# Appendix A. Induction energy from unconverged dipoles: a wrong attempt and its repair

The attempt in Section A.2 is **wrong**: it evaluates $-\tfrac12\boldsymbol\mu\cdot\mathbf E_0$ with unconverged dipoles and treats the error as second order.

## A.1 Model and conventions

A non-polarisable Na⁺ ion sits at the origin, and six Cl⁻ ions sit on the Cartesian axes at an assumed distance $R$ = 2.8 Å. Each Cl⁻ carries a point charge $-e$ and an undamped point dipole of isotropic polarisability $\alpha$. We use SI units, with $k=1/(4\pi\varepsilon_0)$ and an assumed polarisability volume $k\alpha$ = 3.5 Å³. All numbers below belong to this model.

The vectors $\boldsymbol\mu$ and $\mathbf E_0$ collect the six dipoles and the fields of the permanent charges at their sites. The induction functional, which excludes the charge–charge energy, is

$$U[\boldsymbol\mu]=\tfrac12\,\boldsymbol\mu\cdot\mathbf M\boldsymbol\mu-\boldsymbol\mu\cdot\mathbf E_0,\qquad \mathbf M=\mathbf A^{-1}-\mathbf T. \tag{A1}$$

Here $\mathbf A=\alpha\mathbf 1$, $\mathbf T_{aa}=0$ and $\mathbf T_{ab}=k(3\hat{\mathbf n}\hat{\mathbf n}^{\mathsf T}-\mathbf 1)/r_{ab}^3$, with $\hat{\mathbf n}$ the unit vector joining sites $a$ and $b$. The matrix $\mathbf M$ is symmetric. The dipoles are iterated in sweeps,

$$\boldsymbol\mu^{(0)}=\mathbf A\mathbf E_0,\qquad \boldsymbol\mu^{(n+1)}=\mathbf A\left(\mathbf E_0+\mathbf T\boldsymbol\mu^{(n)}\right). \tag{A2}$$

By octahedral symmetry the six dipoles of each iterate are radial, with a common outward component $m$. At a Cl⁻ site, the cation, the four adjacent anions and the opposite anion give the outward field

$$E=\left(1-\sqrt2-\tfrac14\right)\frac{ke}{R^2}.$$

The four adjacent dipoles and the opposite one add the field $\lambda m/\alpha$, where

$$\lambda=-\left(\frac{3}{\sqrt2}+\frac14\right)\frac{k\alpha}{R^3}=−0.378.$$

Equation (A2) therefore sums a geometric series:

$$m_n=m_*\left(1-\lambda^{n+1}\right),\qquad m_*=\frac{\alpha E}{1-\lambda}. \tag{A3}$$

## A.2 The wrong attempt

1. The functional is stationary where $\mathbf M\boldsymbol\mu=\mathbf E_0$, so a dipole error enters it at second order.
2. Substituting $\mathbf M\boldsymbol\mu=\mathbf E_0$ into (A1) gives $U=-\tfrac12\boldsymbol\mu\cdot\mathbf E_0$.
3. **(Wrong.)** Hence $W_n=-\tfrac12\boldsymbol\mu^{(n)}\cdot\mathbf E_0$ is the induction energy up to a second-order error.

Two sweeps leave a relative dipole error $|\lambda|^3$ = 5.4 %. The attempt thus reports

$$W_2=-3\alpha E^2\left(1+\lambda+\lambda^2\right)=−0.830\ \text{eV}\qquad\textbf{(wrong)}$$

and claims a relative error of about $\lambda^6$ = 0.29 %.

## A.3 The symptom

The next sweeps give $W_3$ = −0.771 eV and $W_4$ = −0.794 eV. The first change is 7.1 % of $|W_2|$, more than ten times the claimed error, and the second has the opposite sign. In general,

$$W_{n+1}-W_n=-3\alpha E^2\lambda^{n+1}.$$

Each sweep multiplies the dipole error by $\lambda$. An energy error quadratic in it would keep its sign and shrink by $\lambda^2$ per sweep. Steps that alternate with ratio $\lambda$ reveal a linear error.

## A.4 The faulty line

Line 3 applies line 2 to dipoles that violate its premise. With the residual $\mathbf r=\mathbf E_0-\mathbf M\boldsymbol\mu$, Eq. (A1) reads

$$U[\boldsymbol\mu]=-\tfrac12\,\boldsymbol\mu\cdot\mathbf E_0-\tfrac12\,\boldsymbol\mu\cdot\mathbf r. \tag{A4}$$

The attempt drops the last term, which is first order in the dipole error. The remaining term has gradient $-\tfrac12\mathbf E_0\neq0$ and is not stationary.

## A.5 The mended derivation

For invertible $\mathbf M$, the gradient $\mathbf M\boldsymbol\mu-\mathbf E_0$ vanishes at

$$\boldsymbol\mu_*=\mathbf B\mathbf E_0,\qquad \mathbf B=\left(\mathbf A^{-1}-\mathbf T\right)^{-1},\qquad U_*=-\tfrac12\,\boldsymbol\mu_*\cdot\mathbf E_0.$$

The block $\mathbf B_{ab}$ of this relay matrix gives the dipole at $a$ due to a field at $b$. Adding a uniform field and summing the dipoles it induces gives the cluster polarisability $\boldsymbol\alpha_{\rm mol}=\sum_{ab}\mathbf B_{ab}$.

For $\boldsymbol\mu=\boldsymbol\mu_*+\boldsymbol\delta$, expansion gives

$$U[\boldsymbol\mu]-U_*=\tfrac12\,\boldsymbol\delta\cdot\mathbf M\boldsymbol\delta,\qquad -\tfrac12\,\boldsymbol\mu\cdot\mathbf E_0-U_*=-\tfrac12\,\boldsymbol\delta\cdot\mathbf E_0. \tag{A5}$$

The quadratic error of $U$ follows from stationarity. The stationary point is a minimum, and $U[\boldsymbol\mu]$ an upper bound, precisely when $\mathbf M$ is positive definite.

Each block $\mathbf T_{ab}$ has norm $2k/r_{ab}^3$, and the sum of these norms along a row bounds the norm of $\mathbf T$:

$$\alpha\|\mathbf T\|\le\left(2\sqrt2+\tfrac14\right)\frac{k\alpha}{R^3}=0.491<1.$$

The shell's $\mathbf M$ is therefore positive definite, and (A2) converges. The repair is to evaluate (A4) in full, with $\mathbf r=\mathbf A^{-1}(\boldsymbol\mu^{(n+1)}-\boldsymbol\mu^{(n)})$ obtained from one further sweep.

For a nuclear coordinate $X$, the chain rule gives

$$\frac{dU}{dX}=\left(\frac{\partial U}{\partial X}\right)_{\boldsymbol\mu}-\mathbf r\cdot\frac{d\boldsymbol\mu}{dX}.$$

At convergence $\mathbf r=0$, so forces need no derivative of the dipoles.

## A.6 Size of the error

For radial dipoles $U=3(1-\lambda)m^2/\alpha-6mE$, whose minimum is

$$U_*=-\frac{3\alpha E^2}{1-\lambda}=−0.787\ \text{eV}.$$

With $U_n=U[\boldsymbol\mu^{(n)}]$, Eqs. (A3) and (A5) give

$$W_n=U_*\left(1-\lambda^{n+1}\right),\qquad U_n=U_*\left(1-\lambda^{2n+2}\right).$$

| Sweeps $n$ | $W_n-U_*$ (meV) | $U_n-U_*$ (meV) |
|---|---|---|
| 0 | −298 | 113 |
| 1 | 113 | 16.1 |
| 2 | −42.6 | 2.30 |
| 3 | 16.1 | 0.329 |
| 4 | −6.08 | 0.0470 |

The wrong answer $W_2$ lies 42.6 meV below the minimum, a value that no set of dipoles can give in (A1). The same dipoles in the full functional give $U_2$ = −0.785 eV, with an error smaller by the factor $|\lambda|^{-3}$ = 18.5.

Since $\lambda\propto R^{-3}$ and $E\propto R^{-2}$, the induction force conjugate to $R$ at fixed dipoles is

$$F=-\left(\frac{\partial U}{\partial R}\right)_m=-\frac1R\left(\frac{9\lambda m^2}{\alpha}+12mE\right).$$

It equals −0.894 eV/Å at $m_*$ and −0.929 eV/Å at $m_2$, an error of 3.9 %. Because $\partial F/\partial m\neq0$ at $m_*$, this force retains a first-order error even when the energy is evaluated from the full functional.

The plot below shows the magnitudes of the relative errors after two sweeps against the polarisability volume $k\alpha$, at fixed $R$ = 2.8 Å. Since $\lambda\propto\alpha$, the errors $|\lambda|^3$ of $W_2$ and $\lambda^6$ of $U_2$ are straight lines of slopes 3 and 6 on the logarithmic axes, so the repair gains most where the polarisability is small. The force error, being first order in the dipole error, follows that of the wrong energy at small $k\alpha$ and bends below it as $k\alpha$ grows.

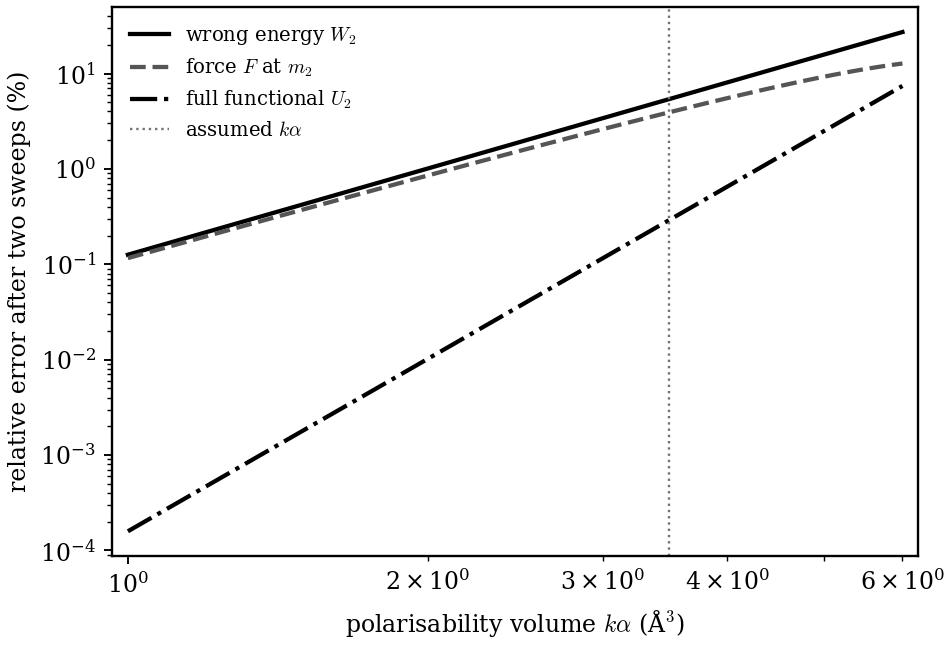

